# Least-squares projection of occupied orbitals between basis sets

Occupied orbitals known in one basis set determine a starting guess for a self-consistent-field calculation in another. Each orbital is replaced by its least-squares approximation in the new basis, and the approximations are then orthonormalised symmetrically. One matrix, whose dimension is the number of occupied orbitals, supplies both the orthonormalisation and the measure of what the transfer loses.

## Premises and conventions

Orbitals and basis functions are real, square-integrable functions of position, with $\langle f|g\rangle=\int fg\,d^3r$ and $\|f\|^2=\langle f|f\rangle$. The $m$ occupied orbitals belong to one spin channel and hold one electron each. A second spin channel is treated separately by the same formulas. The symbol $\mathbf 1$ denotes the $m\times m$ unit matrix.

Functions are collected in rows. For rows $F=(f_1,f_2,\dots)$ and $G=(g_1,g_2,\dots)$, the matrix $\langle F|G\rangle$ has the elements $\langle f_i|g_j\rangle$. Multiplying a row from the right by a matrix forms linear combinations, and bilinearity gives $\langle FA_1|GA_2\rangle=A_1^T\langle F|G\rangle A_2$. The squared norm of a row is

$$\|F\|^2=\operatorname{Tr}\langle F|F\rangle=\sum_i\|f_i\|^2 .$$

By the cyclic property of the trace, it is unchanged when the row is multiplied by an orthogonal matrix.

Basis 1 is the row $X=(\chi_1,\dots,\chi_{n_1})$ and basis 2 is the row $\Phi=(\phi_1,\dots,\phi_{n_2})$. Their overlap matrices are

$$S_{11}=\langle X|X\rangle,\qquad S_{22}=\langle\Phi|\Phi\rangle,\qquad S_{21}=S_{12}^T=\langle\Phi|X\rangle .$$

The given orbitals are $\Psi=(\psi_1,\dots,\psi_m)=XC_1$, with one column of $C_1$ for each orbital. They span the space $\mathcal U$, and basis 2 spans the space $\mathcal V$. Three premises are used:

- **P1.** The functions of basis 2 are linearly independent.
- **P2.** The given orbitals are orthonormal: $\langle\Psi|\Psi\rangle=C_1^TS_{11}C_1=\mathbf 1$.
- **P3.** Basis 2 has at least as many functions as there are orbitals: $n_2\ge m$.

The *principal angles* $0\le\theta_1\le\dots\le\theta_m\le\pi/2$ between $\mathcal U$ and $\mathcal V$ are defined recursively. The number $\cos\theta_k$ is the maximum of $\langle u|v\rangle$ over unit vectors $u\in\mathcal U$ orthogonal to $u_1,\dots,u_{k-1}$ and unit vectors $v\in\mathcal V$ orthogonal to $v_1,\dots,v_{k-1}$. A pair that attains the maximum is named $u_k,v_k$.

## Statement

**1. Best approximation.** For each orbital $\psi_i$ there is a unique function in $\mathcal V$ with the smallest squared error. It is the member $\psi_i'$ of the row $\Psi'=\Phi C'$, where

$$C'=S_{22}^{-1}S_{21}C_1. \tag{1}$$

**2. Loss of norm.** The overlap matrix of the projected orbitals is

$$M=\langle\Psi'|\Psi'\rangle=C_1^TS_{12}S_{22}^{-1}S_{21}C_1. \tag{2}$$

The total squared norm lost in the projection equals the total squared error:

$$L=\sum_{i=1}^m\left(1-\|\psi_i'\|^2\right)=\|\Psi-\Psi'\|^2=\operatorname{Tr}(\mathbf 1-M). \tag{3}$$

**3. Principal angles.** The eigenvalues $\lambda_1\ge\dots\ge\lambda_m$ of $M$ lie between 0 and 1, and

$$\lambda_k=\cos^2\theta_k,\qquad L=\sum_{k=1}^m\sin^2\theta_k. \tag{4}$$

**4. Orthonormal guess.** If $M$ has no zero eigenvalue, for which $L<1$ is sufficient, the orbitals $\Psi_2=\Phi C_2$ with

$$C_2=C'M^{-1/2} \tag{5}$$

are orthonormal. Here $M^{-1/2}$ is the inverse of the symmetric positive definite square root of $M$. Among all orthonormal rows of $m$ functions in $\mathcal V$, the row $\Psi_2$ is the unique one closest to $\Psi$, and its squared distance is

$$\Delta=\|\Psi-\Psi_2\|^2=2\operatorname{Tr}\left(\mathbf 1-M^{1/2}\right),\qquad L\le\Delta\le2L. \tag{6}$$

**5. Density matrix and determinant.** Under the same condition the density matrix of the guess is $P=C_2C_2^T=C'M^{-1}C'^T$. The projectors $\hat\rho_1$ and $\hat\rho_2$ onto the old and new occupied spaces, and the normalised Slater determinants $D_1$ and $D_2$ built from $\Psi$ and $\Psi_2$, satisfy

$$\operatorname{Tr}\left[(\hat\rho_1-\hat\rho_2)^2\right]=2L,\qquad \langle D_1|D_2\rangle^2=\det M\ge1-L. \tag{7}$$

## Derivation

### Step 1. The least-squares problem

For a nonzero column $x$, premise P1 gives $\Phi x\ne0$, so that $x^TS_{22}x=\|\Phi x\|^2>0$. The matrix $S_{22}$ is therefore positive definite and invertible, and (1) is well defined. Introduce the $n_2\times m$ matrix of overlaps between the new basis and the given orbitals,

$$B=\langle\Phi|\Psi\rangle=S_{21}C_1 .$$

Then (1) reads $S_{22}C'=B$. Because $S_{22}$ is symmetric,

$$C'^TS_{22}C'=C'^TB=B^TC'=B^TS_{22}^{-1}B=M. \tag{8}$$

The first expression in this chain is $\langle\Psi'|\Psi'\rangle$, and the fourth is the product written out in (2). This proves (2).

Any row of $m$ functions in $\mathcal V$ has the form $\Phi C$. By P2, the overlap matrix of its errors is

$$\langle\Psi-\Phi C|\Psi-\Phi C\rangle=\mathbf 1-B^TC-C^TB+C^TS_{22}C .$$

Write $C=C'+Z$ with an arbitrary matrix $Z$. By (8), the terms without $Z$ add up to $\mathbf 1-M-M+M=\mathbf 1-M$. The terms linear in $Z$ are $Z^T(S_{22}C'-B)$ and its transpose, and both vanish. What remains is

$$\langle\Psi-\Phi C|\Psi-\Phi C\rangle=\mathbf 1-M+Z^TS_{22}Z. \tag{9}$$

The $i$-th diagonal element of (9) is the squared error of orbital $i$. It equals $1-M_{ii}+z_i^TS_{22}z_i$, where $z_i$ is the $i$-th column of $Z$. The last term is positive unless $z_i=0$. Each error thus has its unique minimum at the corresponding column of $C'$, which proves statement 1. The columns are independent of one another, so $C'$ also minimises every sum of these errors with positive weights.

### Step 2. The projector and the loss

For any square-integrable function $f$ define

$$\hat Qf=\Phi\,S_{22}^{-1}\langle\Phi|f\rangle .$$

This function lies in $\mathcal V$, and $\langle\Phi|\hat Qf\rangle=S_{22}S_{22}^{-1}\langle\Phi|f\rangle=\langle\Phi|f\rangle$. Since every element of $\mathcal V$ is a combination of the members of $\Phi$,

$$\langle f|v\rangle=\langle\hat Qf|v\rangle\qquad\text{for all }v\in\mathcal V. \tag{10}$$

The remainder $f-\hat Qf$ is thus orthogonal to $\mathcal V$, so $\hat Q$ is the orthogonal projector onto $\mathcal V$. Comparison with (1) shows that $\Psi'=\hat Q\Psi$. Equations (10) and (2), together with (9) at $Z=0$, give

$$\langle\Psi|\Psi'\rangle=M,\qquad \langle\Psi-\Psi'|\Psi-\Psi'\rangle=\mathbf 1-M. \tag{11}$$

The diagonal elements of (2) and (11) are $\|\psi_i'\|^2=M_{ii}$ and $\|\psi_i-\psi_i'\|^2=1-M_{ii}$. The squared norm that an orbital loses is therefore equal to its squared error, and summation over $i$ proves (3).

As a sum of squared errors, $L$ vanishes if and only if every given orbital lies in $\mathcal V$. In particular it vanishes when basis 2 contains basis 1. Adding functions to basis 2 cannot increase $L$, because the minimum of Step 1 is then taken over a set that contains the previous one.

### Step 3. The range of the eigenvalues

The matrix $M$ is real and symmetric. By the spectral theorem,

$$M=W\Lambda W^T,\qquad \Lambda=\operatorname{diag}(\lambda_1,\dots,\lambda_m),$$

with an orthogonal matrix $W$ whose columns are $w_1,\dots,w_m$. Define $u_k=\Psi w_k$. These functions form an orthonormal basis of $\mathcal U$ by P2, and their projections are $\hat Qu_k=\Psi'w_k$. Equations (2) and (11) yield

$$\langle\hat Qu_k|\hat Qu_l\rangle=\lambda_k\delta_{kl},\qquad \|u_k-\hat Qu_k\|^2=1-\lambda_k. \tag{12}$$

The first relation at $k=l$ shows that $\lambda_k$ is a squared norm, and the second shows the same for $1-\lambda_k$. Hence $0\le\lambda_k\le1$.

### Step 4. The principal angles

For $\lambda_k>0$ define $v_k=\hat Qu_k/\sqrt{\lambda_k}$. By (12) these functions are orthonormal, and they lie in $\mathcal V$. For $\lambda_k=0$ the projection $\hat Qu_k$ vanishes; choose as $v_k$ any unit vector of $\mathcal V$ orthogonal to the preceding ones, which exists by P1 and P3. In both cases

$$\hat Qu_k=\sqrt{\lambda_k}\,v_k,\qquad \langle u_k|v_l\rangle=\sqrt{\lambda_k}\,\delta_{kl}, \tag{13}$$

where the second relation follows from the first by (10).

These pairs solve the maximum problems that define the principal angles. Suppose that this holds for the first $k-1$ pairs, which is no restriction for $k=1$. A unit vector of $\mathcal U$ orthogonal to $u_1,\dots,u_{k-1}$ has the form $u=\sum_{l\ge k}x_lu_l$ with $\sum_{l\ge k}x_l^2=1$. For any unit vector $v\in\mathcal V$, equation (10), the Cauchy–Schwarz inequality and (12) give

$$\langle u|v\rangle=\langle\hat Qu|v\rangle\le\|\hat Qu\|=\Big(\sum_{l\ge k}\lambda_lx_l^2\Big)^{1/2}\le\sqrt{\lambda_k}.$$

The last inequality uses the descending order of the eigenvalues. The pair $u_k,v_k$ meets the orthogonality conditions and, by (13), attains the bound. Therefore $\cos\theta_k=\sqrt{\lambda_k}$.

For $\lambda_k>0$, equality requires that $u$ belong to the eigenvalue $\lambda_k$ and that $v$ be its normalised projection. Another maximising pair thus amounts to another choice of the eigenvectors $W$ and gives the same angles. Finally, $\operatorname{Tr}(\mathbf 1-M)=\sum_k(1-\lambda_k)$, which completes the proof of (4).

### Step 5. Orthonormalisation

For any column $x$, equation (2) gives $x^TMx=\|\hat Q\Psi x\|^2$. Hence $M$ is singular if and only if some nonzero combination of the given orbitals is orthogonal to all of basis 2. In that case the projected orbitals are linearly dependent, and no linear combinations of them form $m$ orthonormal functions. All terms of $L=\sum_k(1-\lambda_k)$ are nonnegative, so $\lambda_m\ge1-L$. The condition $L<1$ therefore excludes the singular case.

Let $\lambda_m>0$ from here on, and set $M^{\pm1/2}=W\Lambda^{\pm1/2}W^T$. These matrices are symmetric, and (8) gives

$$C_2^TS_{22}C_2=M^{-1/2}\,C'^TS_{22}C'\,M^{-1/2}=M^{-1/2}MM^{-1/2}=\mathbf 1 .$$

The orbitals (5) are thus orthonormal. Moreover,

$$\Psi_2w_k=\Psi'M^{-1/2}w_k=\frac{\hat Qu_k}{\sqrt{\lambda_k}}=v_k. \tag{14}$$

The transformation (5) accordingly rotates the orbitals to the combinations $u_k$, whose projections are mutually orthogonal, normalises each projection, and rotates back with $W^T$.

### Step 6. The guess is the closest orthonormal set

Let $T$ be any orthonormal row of $m$ functions in $\mathcal V$. It need not span the same space as $\Psi'$. The functions $t_k=Tw_k$ are orthonormal as well, and the invariance of the norm of a row under $W$ gives

$$\|\Psi-T\|^2=\sum_k\|u_k-t_k\|^2=\sum_k\big(2-2\langle u_k|t_k\rangle\big).$$

Since $t_k$ lies in $\mathcal V$, equations (10) and (13) give $\langle u_k|t_k\rangle=\cos\theta_k\,\langle v_k|t_k\rangle$. For unit vectors, $2\langle v_k|t_k\rangle=2-\|v_k-t_k\|^2$. Substitution leads to

$$\|\Psi-T\|^2=2\sum_k(1-\cos\theta_k)+\sum_k\cos\theta_k\,\|v_k-t_k\|^2. \tag{15}$$

The first sum does not depend on $T$. Every $\cos\theta_k$ is positive, so the second sum is positive unless $t_k=v_k$ for all $k$. By (14) this means $TW=\Psi_2W$, that is, $T=\Psi_2$. The minimum is unique, and its value is $\Delta=2\sum_k(1-\cos\theta_k)=2\operatorname{Tr}(\mathbf 1-M^{1/2})$.

The identity $2(1-\cos\theta)=\sin^2\theta+(1-\cos\theta)^2$ splits this value into two parts:

$$\Delta=L+\sum_k(1-\cos\theta_k)^2. \tag{16}$$

The first part is the error of the projection, and the second is the error added by restoring orthonormality. Hence $\Delta\ge L$. For $0\le\cos\theta\le1$ one has $1-\cos\theta\le1-\cos^2\theta$, which gives $\Delta\le2L$. This proves statement 4.

### Step 7. Density matrix and determinant

From (5) and the symmetry of $M^{-1/2}$,

$$P=C_2C_2^T=C'M^{-1}C'^T .$$

The relation $C_2^TS_{22}C_2=\mathbf 1$ implies $PS_{22}P=P$ and $\operatorname{Tr}(PS_{22})=m$. The guess is therefore idempotent and holds $m$ electrons. The density built from the projected orbitals before orthonormalisation integrates to $\sum_i\|\psi_i'\|^2=m-L$, so $L$ is also the number of electrons missing from that density.

The occupied projectors do not depend on the orthonormal basis chosen in each occupied space. They can be written $\hat\rho_1=\sum_k|u_k\rangle\langle u_k|$ and, by (14), $\hat\rho_2=\sum_k|v_k\rangle\langle v_k|$. Each is idempotent and has trace $m$. With (13),

$$\operatorname{Tr}\left[(\hat\rho_1-\hat\rho_2)^2\right]=2m-2\sum_{k,l}\langle u_k|v_l\rangle^2=2m-2\sum_k\lambda_k=2L .$$

By Löwdin's overlap rule, the overlap of two normalised Slater determinants of orthonormal orbitals is the determinant of the matrix of overlaps between the two sets. Equations (5) and (11) give $\langle\Psi|\Psi_2\rangle=MM^{-1/2}=M^{1/2}$, so

$$\langle D_1|D_2\rangle^2=\det M=\prod_k\left(1-\sin^2\theta_k\right).$$

For numbers $y_k$ between 0 and 1, the inequality $\prod_k(1-y_k)\ge1-\sum_ky_k$ follows by induction. Multiplying both sides by a further factor $1-y\ge0$ preserves it, and the new right side exceeds $1-\sum_ky_k-y$ by the nonnegative amount $y\sum_ky_k$. Taking $y_k=\sin^2\theta_k$ completes the proof of (7).

## Consequences

**Mixing the occupied orbitals.** Replace $C_1$ by $C_1O$ with an orthogonal matrix $O$. Then $C'$ becomes $C'O$, $M$ becomes $O^TMO$, and $M^{-1/2}$ becomes $O^TM^{-1/2}O$. Consequently $C_2$ becomes $C_2O$. The angles, $L$, $\Delta$ and $P$ are unchanged, so all orthonormal sets that span $\mathcal U$ give the same guess density.

**Recombining basis 2.** Replace $\Phi$ by $\Phi A$ with an invertible matrix $A$. Then $S_{22}$ becomes $A^TS_{22}A$ and $B$ becomes $A^TB$, so that $C'$ becomes $A^{-1}C'$. The functions $\Psi'$, the matrix $M$ and the guess $\Psi_2$ are unchanged. They depend on basis 2 through the space $\mathcal V$ alone.

**Evaluation and cost.** Being positive definite, $S_{22}$ has a Cholesky factorisation $S_{22}=KK^T$ with an invertible lower triangular matrix $K$. Equations (1) and (2) become

$$KY=B,\qquad M=Y^TY,\qquad K^TC'=Y, \tag{17}$$

so two triangular solutions replace the inversion. With dense matrices, forming $B$ takes $n_1n_2m$ multiplications. The factorisation takes of order $n_2^3$ operations, the triangular solutions $n_2^2m$, the products for $M$ and $C_2$ of order $n_2m^2$, and the diagonalisation of $M$ at fixed precision of order $m^3$. By P3 the total is of order $n_1n_2m+n_2^3$ once the overlap integrals are given.

## Illustration: the hydrogen atom in s Gaussians

Atomic units are used: lengths are in bohr, Gaussian exponents in bohr$^{-2}$ and energies in hartree. The model is one nonrelativistic electron bound to a fixed proton, $\hat h=-\tfrac12\nabla^2-1/r$. The basis functions are normalised s Gaussians centred on the proton,

$$g_a(r)=(2a/\pi)^{3/4}e^{-ar^2}.$$

### Integrals

The product $g_ag_b$ is proportional to $e^{-qr^2}$ with $q=a+b$. The integrals of $e^{-qr^2}$, $r^2e^{-qr^2}$ and $e^{-qr^2}/r$ over all space are $(\pi/q)^{3/2}$, $\frac{3}{2q}(\pi/q)^{3/2}$ and $2\pi/q$. The first gives the overlap

$$s(a,b)=\langle g_a|g_b\rangle=\left(\frac{2\sqrt{ab}}{a+b}\right)^{3/2}. \tag{18}$$

After integration by parts the kinetic energy element is $\tfrac12\int\nabla g_a\cdot\nabla g_b\,d^3r=2ab\int r^2g_ag_b\,d^3r$. The second and third integrals then give

$$h(a,b)=\langle g_a|\hat h|g_b\rangle=\left(\frac{3ab}{a+b}-2\sqrt{\frac{a+b}{\pi}}\right)s(a,b). \tag{19}$$

### The two bases

Basis 1 is the single function $g_\alpha$, so $m=n_1=1$ and $C_1=1$. Its energy $h(\alpha,\alpha)=\tfrac32\alpha-2\sqrt{2\alpha/\pi}$ is a quadratic in $\sqrt\alpha$ with its minimum at $\sqrt\alpha=\tfrac23\sqrt{2/\pi}$. We take this exponent, $\alpha=8/(9\pi)$ = 0.2829, for which the energy is $E_1=-4/(3\pi)$ = -0.4244 hartree.

Basis 2 consists of two Gaussians with the assumed exponents $\beta_1$ = 0.2 and $\beta_2$ = 1.3. With $\sigma=s(\beta_1,\beta_2)$ and $p_j=s(\alpha,\beta_j)$,

$$S_{22}=\begin{pmatrix}1&\sigma\\ \sigma&1\end{pmatrix},\qquad B=\begin{pmatrix}p_1\\ p_2\end{pmatrix}.$$

Equation (18) gives $\sigma$ = 0.5606, $p_1$ = 0.9778 and $p_2$ = 0.6708. Since $\sigma<1$, premise P1 holds.

### Projection

Inverting $S_{22}$ in (1) and (2) gives

$$C'=\frac{1}{1-\sigma^2}\begin{pmatrix}p_1-\sigma p_2\\ p_2-\sigma p_1\end{pmatrix},\qquad M=\frac{p_1^2+p_2^2-2\sigma p_1p_2}{1-\sigma^2}=p_1^2+\frac{(p_2-\sigma p_1)^2}{1-\sigma^2}.$$

The last form is $Y^TY$ of (17). Its first term is the squared norm captured by $g_{\beta_1}$, and its second term is that captured by the part of $g_{\beta_2}$ orthogonal to $g_{\beta_1}$. For one orbital $M$ is the number $\cos^2\theta$, and (5) reduces to the normalisation $C_2=C'/\sqrt M$.

| Quantity | Value |
|---|---|
| $C'$, coefficient of $g_{\beta_1}$ | 0.8775 |
| $C'$, coefficient of $g_{\beta_2}$ | 0.1788 |
| $M=\cos^2\theta$ | 0.97802 |
| Principal angle $\theta$ | 8.53° |
| Squared norm lost, $L=1-M$ | 0.02198 |
| $C_2$, coefficient of $g_{\beta_1}$ | 0.8873 |
| $C_2$, coefficient of $g_{\beta_2}$ | 0.1808 |
| Squared distance, $\Delta=2(1-\sqrt M)$ | 0.02210 |

Projection onto $g_{\beta_1}$ alone would lose $1-p_1^2$ = 0.04392, which is more than the loss with both functions, in agreement with Step 2. The squared distance $\Delta$ exceeds $L$ by $(1-\cos\theta)^2$ = 1.22 × 10⁻⁴, as (16) requires.

The squared distance $\Delta$ stays between $L$ and $2L$, as (6) demands, when the exponent $\beta_1$ is varied with $\alpha$ = 0.2829 bohr$^{-2}$ and $\beta_2$ = 1.3 bohr$^{-2}$ held fixed. All three curves fall to zero at $\beta_1=\alpha$, where basis 2 contains the given orbital. Near this point $\Delta$ is almost equal to $L$, and the normalisation adds a visible error only where the projection already loses a sizeable part of the norm.

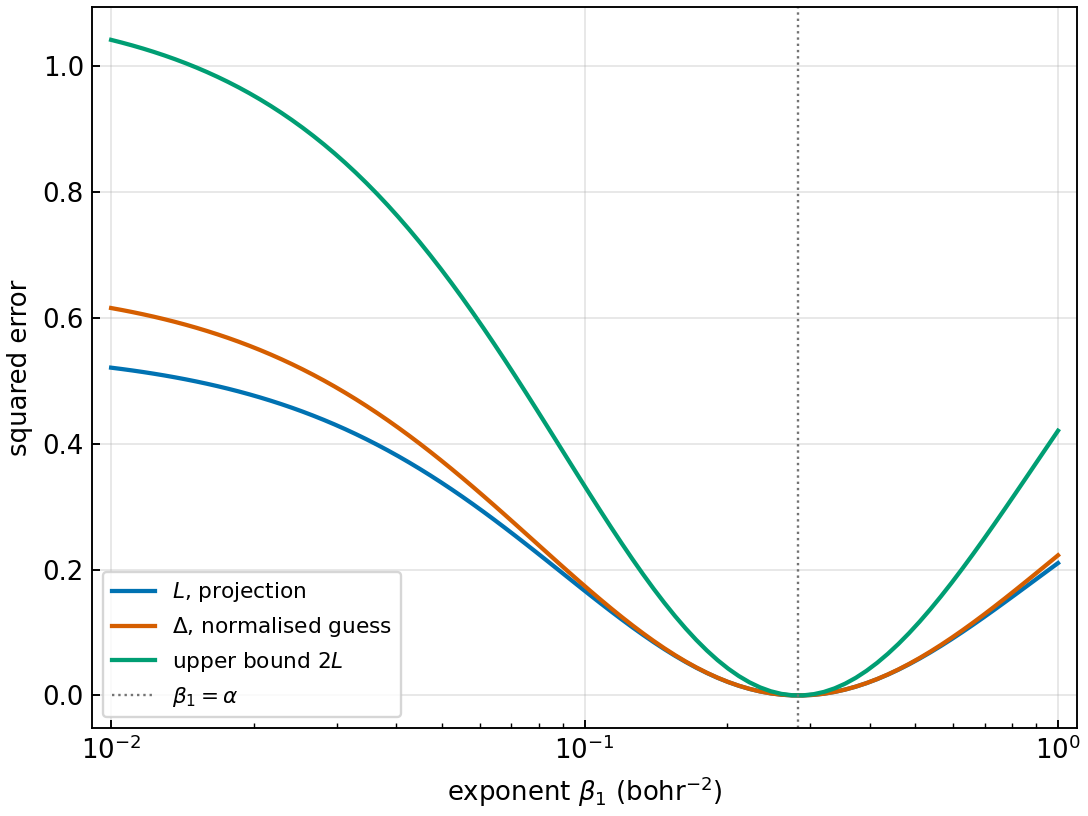

### Energy of the guess

Let $H$ be the matrix with elements $H_{ij}=h(\beta_i,\beta_j)$ from (19). The energy of the normalised guess is $E_2=C_2^THC_2$ = -0.4765 hartree. The stationary energies in basis 2 solve $\det(H-\varepsilon S_{22})=0$, that is,

$$(1-\sigma^2)\,\varepsilon^2-(H_{11}+H_{22}-2\sigma H_{12})\,\varepsilon+H_{11}H_{22}-H_{12}^2=0 .$$

The roots are $\varepsilon_-$ = -0.4858 hartree and $\varepsilon_+$ = 0.8630 hartree. The two eigenfunctions form an orthonormal basis of $\mathcal V$. If the guess has the weight $\eta$ in the upper one, its energy is $E_2=(1-\eta)\varepsilon_-+\eta\,\varepsilon_+$, so that $\eta=(E_2-\varepsilon_-)/(\varepsilon_+-\varepsilon_-)$ = 0.00689.

For these exponents the guess lies 0.0521 hartree below the energy of the orbital from which it was made and 0.0093 hartree above the lowest energy in basis 2. The normalised function of basis 2 that is closest to the given orbital is therefore different from the one that minimises the energy, and it holds 99.3 percent of its weight in that lowest state.